# Electromigration drift: limits, scaling and crossovers

An atom that hops along a line interface under a bias force $F$ drifts at

$$v=\frac{2D}{a}\sinh x,\qquad x=\frac{Fa}{2kT},\qquad F=eZ^*\rho J .$$

The linear law $v_{\rm lin}=DF/kT$ falls short of this by a relative amount $x^2/6$ to leading order. This page derives both statements, follows each parameter to its small and large limits, and locates the crossovers for a model copper interface.

## Premises and conventions

- The atom is a single walker on a periodic chain of sites with spacing $a$ along the line. Successive hops are independent, and each goes to a nearest neighbour.
- $J$ is the conventional current density, $\rho$ the resistivity, $e>0$ the elementary charge and $Z^*$ the signed effective charge number. Positive $F$ and $v$ point along positive $J$. A negative $Z^*$ gives drift along the electron flow.
- The saddle point lies midway between two sites, and $F$ is uniform over a hop.
- $D$ is the diffusion coefficient at $F=0$.
- Stress gradients and concentration gradients are absent. $T$ and $\rho$ are held fixed when $J$ changes.

The velocity $v$ belongs to atoms that move in the interface. It is not an average over the cross-section of the line.

## From hop rates to the drift law

Let $\Gamma_0$ be the hop rate in each direction without bias. The force adds the potential energy $-Fs$ at displacement $s$. At the forward saddle, $s=a/2$, the barrier drops by $Fa/2$; at the backward saddle it rises by the same amount. With Boltzmann factors for the rates,

$$\Gamma_\pm=\Gamma_0e^{\pm x}.$$

Forward and backward hops are independent Poisson processes, so the mean displacement and its variance grow at the rates

$$v=a(\Gamma_+-\Gamma_-)=2a\Gamma_0\sinh x,$$

$$2D_F=a^2(\Gamma_++\Gamma_-)=2a^2\Gamma_0\cosh x .$$

At zero force the second line gives $D=a^2\Gamma_0$. Eliminating $\Gamma_0$ from the first line yields the drift law. The spread under bias has the coefficient $D_F=D\cosh x$.

## Dimensional analysis

The five quantities $v$, $D$, $a$, $F$ and $kT$ are built from three independent dimensions: length, time and energy. Two dimensionless groups remain, and therefore

$$\frac{va}{D}=\Phi\!\left(\frac{Fa}{kT}\right).$$

Three consequences follow before any rate is calculated:

1. At fixed $a$, $F$ and $T$, the velocity is proportional to $D$. Changing $D$ alone produces no crossover.
2. $Z^*$, $\rho$ and $J$ enter through their product, so they share one scaling law.
3. With a midpoint saddle, reversing $F$ reverses $v$. Thus $\Phi$ is odd, and the first correction to a linear law is quadratic in relative terms.

The hop model supplies the function: $\Phi(y)=2\sinh(y/2)$.

The thermal length $\ell=kT/|F|$ gives $x$ a geometric meaning, since $|x|=a/2\ell$. The linear regime is the one in which a hop is short compared with $2\ell$.

## Weak bias: the linear law and its error

Expanding the hyperbolic sine gives

$$v=\frac{DF}{kT}\left(1+\frac{x^2}{6}+\frac{x^4}{120}+\dots\right).$$

Define the linearization error relative to the full law:

$$\varepsilon=\frac{v-v_{\rm lin}}{v}=1-\frac{x}{\sinh x}=\frac{x^2}{6}-\frac{7x^4}{360}+\dots$$

The leading term is also an upper bound. Since $(2n+1)!\ge 6^n n!$, a term-by-term comparison of series gives $\sinh x/x\le e^{x^2/6}$. Hence

$$0\le\varepsilon\le1-e^{-x^2/6}\le\frac{x^2}{6}.$$

For a small tolerance $\delta$, solving $\varepsilon=\delta$ gives

$$|x_\delta|=\sqrt{6\delta}\left(1+\frac{7\delta}{20}+\dots\right).$$

**Which diffusion coefficient?** If $D_F$, taken from the spread under bias, replaces $D$ in the linear law, the estimate becomes $D_FF/kT$. Its ratio to $v$ is $x\coth x=1+x^2/3+\dots$. The error then has the opposite sign and twice the leading size.

**What if the saddle is off-centre?** Put it at a fraction $\theta$ of the forward hop. The backward hop then climbs over the remaining fraction $1-\theta$, and

$$v=\frac Da\left[e^{2\theta x}-e^{-2(1-\theta)x}\right]=\frac{2D}{a}e^{(2\theta-1)x}\sinh x .$$

The leading relative correction is now $(2\theta-1)x$, which is linear in the bias. The quadratic error therefore rests on the midpoint premise, $\theta=1/2$.

## Strong bias: one-way hopping

For $|x|\gg1$, hops against the force die out:

$$|v|=\frac Da e^{|x|}\left(1-e^{-2|x|}\right).$$

Dropping the bracket leaves the one-way law $|v|\simeq(D/a)e^{|x|}$, which is too large by the fraction $1/(e^{2|x|}-1)$.

This regime has an upper end. Let $E_a$ be the unbiased barrier. The forward barrier $E_a-|F|a/2$ vanishes at $|x|=E_a/kT$, and the activated-hop premise requires a smaller bias. The one-way regime therefore needs

$$1\ll|x|<\frac{E_a}{kT}.$$

## Where the regimes meet

The two asymptotes do not intersect: $e^x\ge ex>2x$ for every $x>0$. A useful crossover is the point at which both approximations have the same error magnitude. Equating their distances from the full law gives

$$2\sinh x-2x=e^{-x}\quad\Longrightarrow\quad e^x-2e^{-x}=2x .$$

The difference between the two sides has the derivative $e^x+2e^{-x}-2\ge2\sqrt2-2>0$, so there is one root. It is $x_c=$ 1.01, where either approximation is off by 15.2 %.

$x$ is varied along the horizontal axis, and the curves show the scaled velocity $va/D$, which depends on no other parameter. The full law lies between the two approximations, close to the linear law at weak bias and to the one-way law at strong bias. The vertical line marks the equal-error crossover $x_c=$ 1.01.

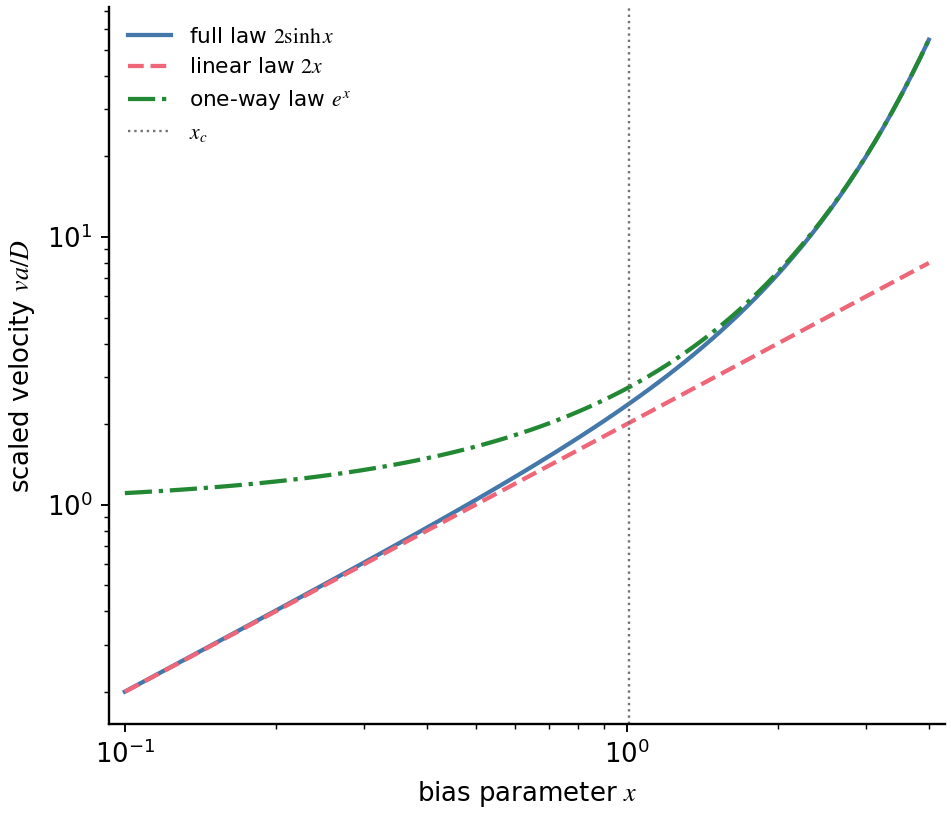

The local exponent in the force describes the passage between the regimes:

$$\frac{\partial\ln|v|}{\partial\ln|F|}=x\coth x .$$

It starts at 1 and approaches $|x|$ at strong bias.

| $x$ | linear law too low by (%) | one-way law too high by (%) | force exponent |
|---|---:|---:|---:|
| 1/4 | 1.03 | 154 | 1.02 |
| 1/2 | 4.05 | 58.2 | 1.08 |
| 1 | 14.9 | 15.7 | 1.31 |
| 2 | 44.9 | 1.87 | 2.07 |
| 4 | 85.3 | 0.0336 | 4.00 |

## Parameter by parameter

### Current density, resistivity and effective charge

Each of $J$, $\rho$ and $|Z^*|$ has the exponent $x\coth x$ when the others are fixed. At weak bias, doubling any one of them doubles $v$ and quadruples $\varepsilon$ to leading order. At strong bias, the same doubling multiplies $|v|$ by $e^{|x|}$, where $x$ is the value before doubling.

### Hop length

State what is held fixed when $a$ changes.

- **At fixed $D$**, the exponent is $x\coth x-1$. As $a\to0$, the hop length drops out and $v\to DF/kT$. The relative correction is $F^2a^2/24(kT)^2$.
- **At fixed $\Gamma_0$**, the exponent is $x\coth x+1$. The weak-bias velocity then grows as $a^2$, because $D=a^2\Gamma_0$ grows too.

At large $a$, both cases enter the one-way regime, with prefactors $D/a$ and $a\Gamma_0$ respectively.

### Temperature

Take $D=D_0e^{-E_a/kT}$ with constant $D_0$, and keep $\rho$ and $Z^*$ constant. For $|F|a/2<E_a$, there are three limits:

| range | leading velocity | leading relative correction |
|---|---|---|
| $kT\ll \lvert F\rvert a/2$ | $\lvert v\rvert=(D_0/a)\,e^{-(E_a-\lvert F\rvert a/2)/kT}$ | $-e^{-\lvert F\rvert a/kT}$ |
| $\lvert F\rvert a/2\ll kT\ll E_a$ | $v=(D_0F/kT)\,e^{-E_a/kT}$ | $+x^2/6$ |
| $kT\gg E_a$ | $v=D_0F/kT$ | $-E_a/kT$ |

The temperature exponent is

$$\frac{\partial\ln|v|}{\partial\ln T}=\frac{E_a}{kT}-x\coth x .$$

It vanishes at the maximum of $|v|$. Writing $u=|F|a/2E_a$, the condition $u\coth x=1$ for $x>0$ gives

$$kT_m=E_a\frac{u}{\operatorname{artanh}u}=E_a\left(1-\frac{u^2}{3}+\dots\right).$$

Below $T_m$ heating speeds the drift; above it the falling ratio $F/kT$ wins. These are limits of the model formula with its parameters held constant.

### Distance and time

Drift and spread also exchange roles along the path. Setting $(vt)^2=2D_Ft$ gives the crossover distance

$$L_*=\frac{2D_F}{|v|}=a\coth|x|=2\ell\left(1+\frac{x^2}{3}+\dots\right).$$

Over shorter distances the random spread exceeds the mean displacement; over longer distances drift leads. The crossover time is $t_*=L_*/|v|$. At strong bias $L_*$ tends to one hop length.

## Numbers for a model copper interface

The given conditions are $J=$ 2 × 10⁶ A/cm² and $T=$ 573 K. The model uses these assumed parameters:

- resistivity $\rho=$ 4 × 10⁻⁸ Ω m
- effective charge number $Z^*=$ −1
- hop length $a=$ 0.25 nm
- diffusion prefactor $D_0=$ 10⁻⁷ m²/s
- barrier $E_a=$ 0.9 eV

All results below belong to this model. Velocity and force are given as magnitudes; both point along the electron flow because $Z^*$ is negative.

| quantity | value |
|---|---:|
| electric field $\rho J$ | 800 V/m |
| force $\lvert F\rvert$ | 800 eV/m |
| thermal energy $kT$ | 0.0494 eV |
| bias parameter $\lvert x\rvert$ | 2.03 × 10⁻⁶ |
| diffusion coefficient $D$ | 1.21 × 10⁻¹⁵ m²/s |
| drift velocity $\lvert v\rvert$ | 0.0197 nm/s |
| linearization error $x^2/6$ | 6.84 × 10⁻¹³ |
| thermal length $\ell$ | 6.17 × 10⁻⁵ m |
| drift–spread distance $L_*$ | 1.23 × 10⁻⁴ m |
| drift–spread time $t_*$ | 6.28 × 10⁶ s |
| temperature exponent | 17.2 |

The error does not depend on the assumed $D_0$ or $E_a$, since $D$ cancels from $v_{\rm lin}/v$. It scales as $(Z^*\rho Ja/T)^2$, so a tenfold larger $|Z^*|$ makes it a hundred times larger.

Now change one parameter at a time and keep the others at their model values. The first column of results marks a linearization error of $\delta=$ 0.01, the second the equal-error crossover, and the third the loss of the forward barrier.

| varied parameter | $\varepsilon=\delta$ | $\lvert x\rvert=x_c$ | $\lvert F\rvert a/2=E_a$ |
|---|---:|---:|---:|
| $J$ (A/cm²) | 2.43 × 10¹¹ | 9.99 × 10¹¹ | 1.80 × 10¹³ |
| $\rho$ (Ω m) | 0.00486 | 0.0200 | 0.360 |
| $\lvert Z^*\rvert$ | 1.21 × 10⁵ | 5.00 × 10⁵ | 9.00 × 10⁶ |
| $a$ (m) | 3.03 × 10⁻⁵ | 1.25 × 10⁻⁴ | 0.00225 |
| $T$ (K) | 0.00472 | 0.00115 | none |

The last entry is empty because the barrier condition contains no temperature. For the first four parameters, the linear regime lies below the tabulated crossover; for $T$ it lies above.

At the stated conditions the model sits in the middle temperature range, $|F|a/2<kT<E_a$, with an error below the tolerance $\delta$. The working law is therefore

$$v=\frac{D_0}{kT}\,eZ^*\rho J\,e^{-E_a/kT},$$

with relative error at most $x^2/6$ under the premises above.